# Choosing a screening length that keeps light holes light

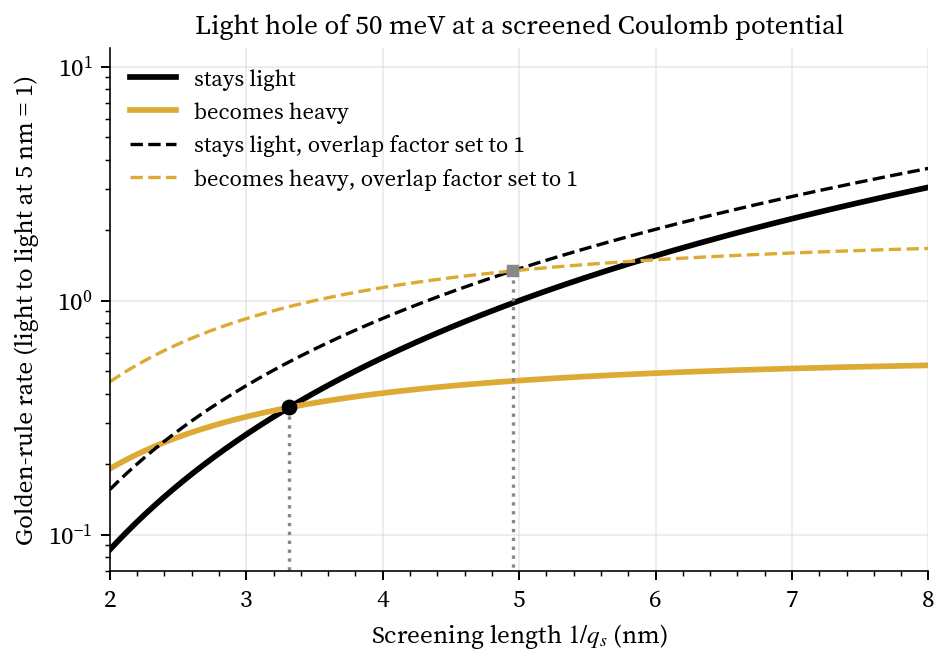

A p-type layer contains a fixed number of identical charged impurities, and you can set the screening length $1/q_s$ through the density of mobile carriers. Light holes arrive with an energy of 50 meV. You have two requirements:

1. Of the holes that scatter, at least two in three must stay light in that event.
2. Subject to this, the total scattering rate must be as low as possible.

The rates are golden-rule estimates for a spherical band model with round parameters, not for a particular material. The solid curves include the overlap between the hole's spin states before and after scattering; the dashed curves leave it out.

**Which setting do you choose?**

- **A.** 2.5 nm
- **B.** 3.5 nm
- **C.** 5.0 nm
- **D.** 7.7 nm

## Answer: C

Two in three means that the solid black curve must lie at least a factor of 2 above the solid yellow one. At 5.0 nm the black curve has the value 1 by the choice of unit, so the test is whether solid yellow lies below 0.5 there. It does, with a little to spare. Both solid curves rise with screening length, so the shortest option that passes the test also scatters least.

**Why not A?** It gives the lowest total rate, but the solid curves are in the wrong order. With about 0.16 for staying light and 0.26 for becoming heavy, only some four in ten scattered holes stay light.

**Why not B?** Here the black curve has only just overtaken the yellow one. That secures a bare majority, not two thirds.

**Why not D?** It meets the first requirement easily, but the solid curves add up to about 3.3, more than twice their sum at C. This is the setting you would pick from the dashed curves, which reach a ratio of 2 only near this length. The overlap makes the shorter length sufficient: for scattering through an angle $\theta$, a change of band carries the factor $\tfrac34\sin^2\theta$, which vanishes in the forward direction that the Coulomb potential favours. Staying light carries the remainder, $1-\tfrac34\sin^2\theta$.

**Why does lengthening the screening favour staying light?** At 50 meV the wave numbers are 0.66 nm⁻¹ for heavy holes and 0.35 nm⁻¹ for light ones. A hole that changes band must therefore take up at least their difference, about 0.3 nm⁻¹, even when it continues straight ahead. Once $q_s$ is well below this, weaker screening hardly helps, and the yellow curves flatten. A hole that stays light can scatter with almost no change of wave vector, so its rate keeps climbing.